# Cold damping with a noisy sensor: the assumption of a lag-free loop

**Claim under study.** A mode at bath temperature $T$ is damped by velocity feedback of gain $g$. The sensor adds white displacement noise of one-sided density $S_n$. Then

$$T_{\rm mode}=\frac{T+Bg^2}{1+g},\qquad B=\frac{k\omega_0S_n}{4k_BQ},$$

$$T_0=2Bg_0,\qquad g_0=\sqrt{1+T/B}-1,$$

where $T_0$ is the minimum over $g$. The assumption examined here: the feedback force follows the measured velocity without lag.

## 1. Model and conventions

- Mode of a silica microtoroid: displacement $x$, effective mass $m$, stiffness $k=m\omega_0^2$, damping rate $\Gamma=\omega_0/Q$.
- Mode temperature: $T_{\rm mode}=k\langle x^2\rangle/k_B$, with $x$ the true displacement, not the sensor record.
- Classical thermal force $F$, one-sided density $S_F=4k_BTm\Gamma$.
- Sensor output $x+n$. The noise $n$ is independent of $F$, and the sensor exerts no force on the mode.
- Two equal electrodes pull in opposite directions, each with gradient force $\beta V^2$, $\beta$ constant. Voltages $V_0+v$ and $V_0-v$ give the net force
$$\beta(V_0+v)^2-\beta(V_0-v)^2=4\beta V_0v,$$
which is linear in $v$.

## 2. Where the assumption enters

The controller commands a voltage $v_c$ with

$$4\beta V_0v_c=-gm\Gamma(\dot x+\dot n).$$

The lag-free derivation sets $v=v_c$. Now let each electrode, of constant capacitance $C$, be fed through a resistance $R$:

$$\tau\dot v+v=v_c,\qquad \tau=RC.$$

With time dependence $e^{st}$, the equation of motion becomes

$$x=\frac{(1+s\tau)F/m-g\Gamma s\,n}{D(s)},\qquad D=d_3s^3+d_2s^2+d_1s+d_0,$$

$$d_3=\tau,\quad d_2=1+\Gamma\tau,\quad d_1=\Gamma(1+g)+\omega_0^2\tau,\quad d_0=\omega_0^2.$$

**Stability.** Define

$$\Delta=d_1d_2-d_0d_3=\Gamma\left[(1+g)(1+\Gamma\tau)+\omega_0^2\tau^2\right].$$

All $d_i$ and $\Delta$ are positive for $\tau>0$, $g\ge0$. By the Routh–Hurwitz criterion all zeros of $D$ lie in the left half-plane.

## 3. The two integrals needed

Let

$$J_j=\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,\frac{\omega^{2j}}{|D(i\omega)|^2}.$$

Integrate $1/D$, $s/D$ and $s^2/D$ along the imaginary axis with $ds/(2\pi i)$, the last as a principal value. Close the contour in the right half-plane, where $D$ has no zeros. The large arc contributes for $s^2/D\to1/(d_3s)$ and vanishes for the other two. The real parts of the integrands give

$$d_0J_0=d_2J_1,\qquad d_1J_1=d_3J_2,\qquad d_2J_2-d_0J_1=\frac{1}{2d_3}.$$

Hence

$$J_1=\frac{1}{2\Delta},\qquad J_0=\frac{d_2}{2d_0\Delta}.$$

For $\tau=0$ the same argument with $1/D$ and $s/D$ gives these two formulas with $d_3=0$.

## 4. Mode temperature with lag

A one-sided density $S$ enters a two-sided integral as $S/2$:

$$\langle x^2\rangle=\frac{2k_BT\Gamma}{m}\left(J_0+\tau^2J_1\right)+\frac{S_n}{2}g^2\Gamma^2J_1.$$

Write $\varphi=\omega_0\tau$, so $\Gamma\tau=\varphi/Q$, and

$$a=1+\frac{\varphi}{Q},\qquad c=1+\frac{\varphi^2}{a}.$$

Inserting $J_0$, $J_1$ and multiplying by $k/k_B$:

$$T_{\rm mode}=\frac{cT+(B/a)g^2}{c+g}.$$

At $\tau=0$, $a=c=1$ and the original formula returns. With the rescaled gain $h=g/c$,

$$T_{\rm mode}=\frac{T+\tilde Bh^2}{1+h},\qquad
\tilde B=\frac{c}{a}B=B\,\frac{1+\varphi/Q+\varphi^2}{(1+\varphi/Q)^2}.$$

The lag therefore leaves the form intact and replaces $B$ by $\tilde B$.

**Minimum.** Setting the derivative in $h$ to zero gives $\tilde Bh^2+2\tilde Bh-T=0$. Its one positive root is the minimum, because $T_{\rm mode}$ falls at $h=0$ and grows without bound at large $h$:

$$T_{\min}=2\tilde B\left(\sqrt{1+T/\tilde B}-1\right),\qquad g_*=c\left(\sqrt{1+T/\tilde B}-1\right).$$

## 5. First correction

To first order in each of the small quantities $\varphi^2$ and $\varphi/Q$,

$$\frac{\tilde B-B}{B}\simeq\varphi^2-\frac{\varphi}{Q}.$$

Differentiate $T_0(B)$ at fixed $T$ and use $T=B(g_0^2+2g_0)$:

$$\frac{dT_0}{dB}=\frac{g_0^2}{1+g_0}.$$

Divide by $T_0/B=2g_0$:

$$\boxed{\frac{T_{\min}-T_0}{T_0}\simeq\frac{g_0}{2(1+g_0)}\left(\varphi^2-\frac{\varphi}{Q}\right)}$$

**Reading the two terms.**

- $\varphi^2$: at $\omega_0$ the drive circuit multiplies the force by $1/(1+i\varphi)$. The part in phase with the velocity command is $1/(1+\varphi^2)$. Restoring the damping takes a gain larger by $1+\varphi^2$. The injected noise power then scales as $(1+\varphi^2)^2/(1+\varphi^2)=1+\varphi^2$.
- $-\varphi/Q$: the net term linear in $\tau$, from the integral over all frequencies. It lowers the temperature.

**Sign change.** $\tilde B=B$ requires $\varphi^2=\varphi/Q+\varphi^2/Q^2$. For $Q>1$ the nonzero solution is $\varphi=Q/(Q^2-1)$. A shorter lag lowers the minimum, a longer one raises it.

**Bound without expansion.** The logarithmic slope $d\ln T_0/d\ln B=g_0/[2(1+g_0)]$ is below $1/2$ at every $B$, and $\tilde B/B\le1+\varphi^2$. Therefore

$$T_{\min}\le T_0\sqrt{1+\varphi^2}.$$

## 6. Size in a model microtoroid

The bath is at 300 K. All device parameters are assumed:

- frequency $\omega_0/2\pi$ = 5 MHz
- effective mass 10⁻¹¹ kg
- $Q$ = 1000
- $S_n$ = 10⁻³² m²/Hz
- drive lag $\tau$ = 10 ns

**Lag-free loop.** $k$ = 9870 N/m and $B$ = 0.0561 K. The optimum gain is $g_0$ = 72.1, and the minimum is $T_0$ = 8.10 K.

**With lag.** $\varphi$ = 0.314.

- The boxed formula gives a rise of 0.393 K, or 4.85 % of $T_0$.
- The closed form gives a rise of 0.383 K, or 4.73 %.
- The optimum gain moves to $g_*$ = 75.5.
- If the gain stays at $g_0$, the mode settles at 8.49 K instead of 8.48 K. The two differ at second order, because $T_{\rm mode}$ is stationary in $g$ at the optimum.

The same model with two further assumed lags:

| $\tau$ (ns) | $\varphi$ | $\tilde B/B$ | $T_{\min}$, closed form (K) | $T_{\min}$, first order (K) |
|---|---|---|---|---|
| 5 | 0.157 | 1.02 | 8.19 | 8.19 |
| 10 | 0.314 | 1.10 | 8.48 | 8.49 |
| 20 | 0.628 | 1.39 | 9.53 | 9.67 |

**Lag budget.** To keep the rise within 1 % of $T_0$, the bound of Section 5 makes it sufficient that

$$\tau\le\frac{\sqrt{(1+r)^2-1}}{\omega_0},$$

with $r$ the allowed fractional rise. Here this is 4.51 ns. The sign change of the correction lies at $\tau$ = 31.8 ps, so all three lags in the table raise the minimum.

The first-order result follows the closed form at short lags and then climbs above it, by 0.14 K at $\tau$ = 20 ns. Both curves show the mode temperature minimized over the gain, as a function of the drive lag, and the horizontal line marks the lag-free minimum $T_0$. Held fixed are $T$ = 300 K, $\omega_0/2\pi$ = 5 MHz, $Q$ = 1000, an effective mass of 10⁻¹¹ kg and $S_n$ = 10⁻³² m²/Hz.

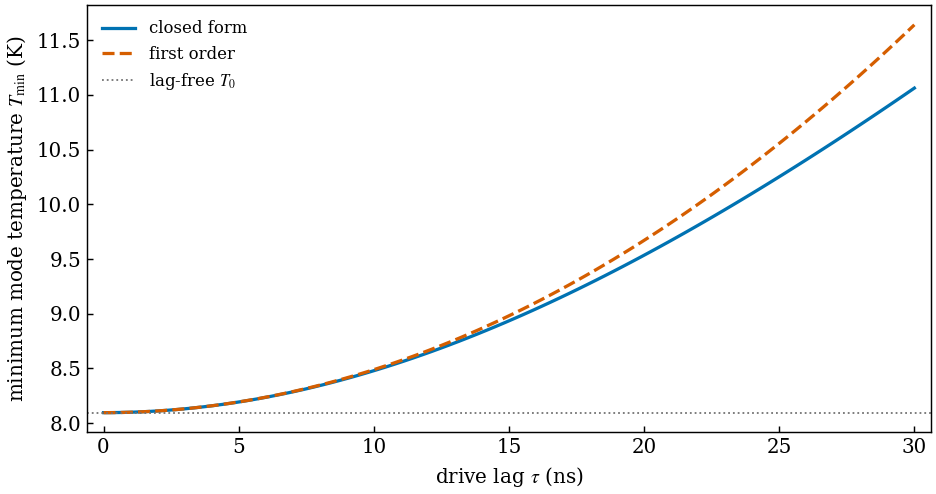

